A ratio map shows where an approximation can replace the full result. Fix the error you can accept, find the contour for that error, and read off how far it reaches in each direction. Here the full result is the electrostatic potential of a point charge in a polarizable sheet of zero thickness, and the approximation is Coulomb's law with the mean permittivity $\kappa$ of the surroundings. The charge sits at $x=z=0$, and $R$ is the distance from it.

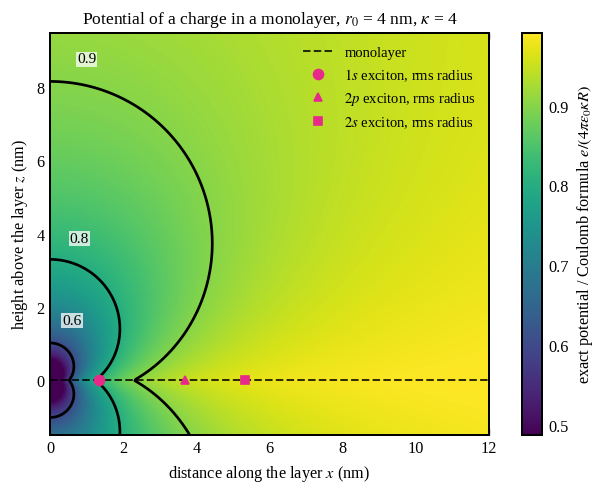

**1. Read the colour scale.** A value of 1 would mean perfect agreement. All values here are lower, so Coulomb's law always overestimates the potential. The darkest patch covers everything below about one half.

**2. Follow one contour.** Suppose 0.9 is good enough. That contour meets the dashed line about 2.3 nm from the charge, but directly above the charge it reaches a height of about 8 nm. The simple formula therefore becomes reliable much sooner inside the layer than above it.

**3. Explain the shape.** Seen from above, the polarized sheet acts like a charge spread over depths below the layer, with mean depth $r_0/\kappa = 1$ nm, where $r_0$ measures the sheet's polarizability. Directly overhead, this depth adds fully to the distance. Sideways, it enters only through Pythagoras. The leading relative errors are

$$\text{above: } \frac{r_0/\kappa}{z}, \qquad \text{in the layer: } \left(\frac{r_0/\kappa}{x}\right)^2 .$$

Tightening the tolerance to 1% thus requires about 10 nm in the layer, but about 100 nm above it.

**4. Transfer the range.** Only distances divided by $r_0/\kappa$ matter. For the 0.9 criterion, use Coulomb's law beyond $2.3\,r_0/\kappa$ in the layer, or beyond roughly $8\,r_0/\kappa$ in any direction.

**5. Place your system on the map.** Put the hole at the origin and let $x$ be the electron–hole separation. At the 1s marker, Coulomb's law gives an attraction of 269 meV. Multiply by the label of the contour that meets the layer beside this marker: roughly 50 meV of that attraction is missing.

**6. Separate a good potential from a good energy level.** The 2p and 2s markers both lie inside the accepted range, with 2s at the better ratio. For a reduced mass of 0.25 electron masses, Coulomb's law puts both levels at −94.5 meV. The sheet potential raises 2p by 24 meV and 2s by 40 meV, so the state with the better-placed marker has the larger error. A marker gives only an rms radius, while the level samples the whole wavefunction. The 2s density is finite at the origin, in the darkest part of the map, whereas the 2p density vanishes there.

The range in step 4 therefore applies to the potential at a given distance. For a level, check how much of the state lies inside the contour as well. In a real layer, the map itself needs correction at separations below about the layer thickness.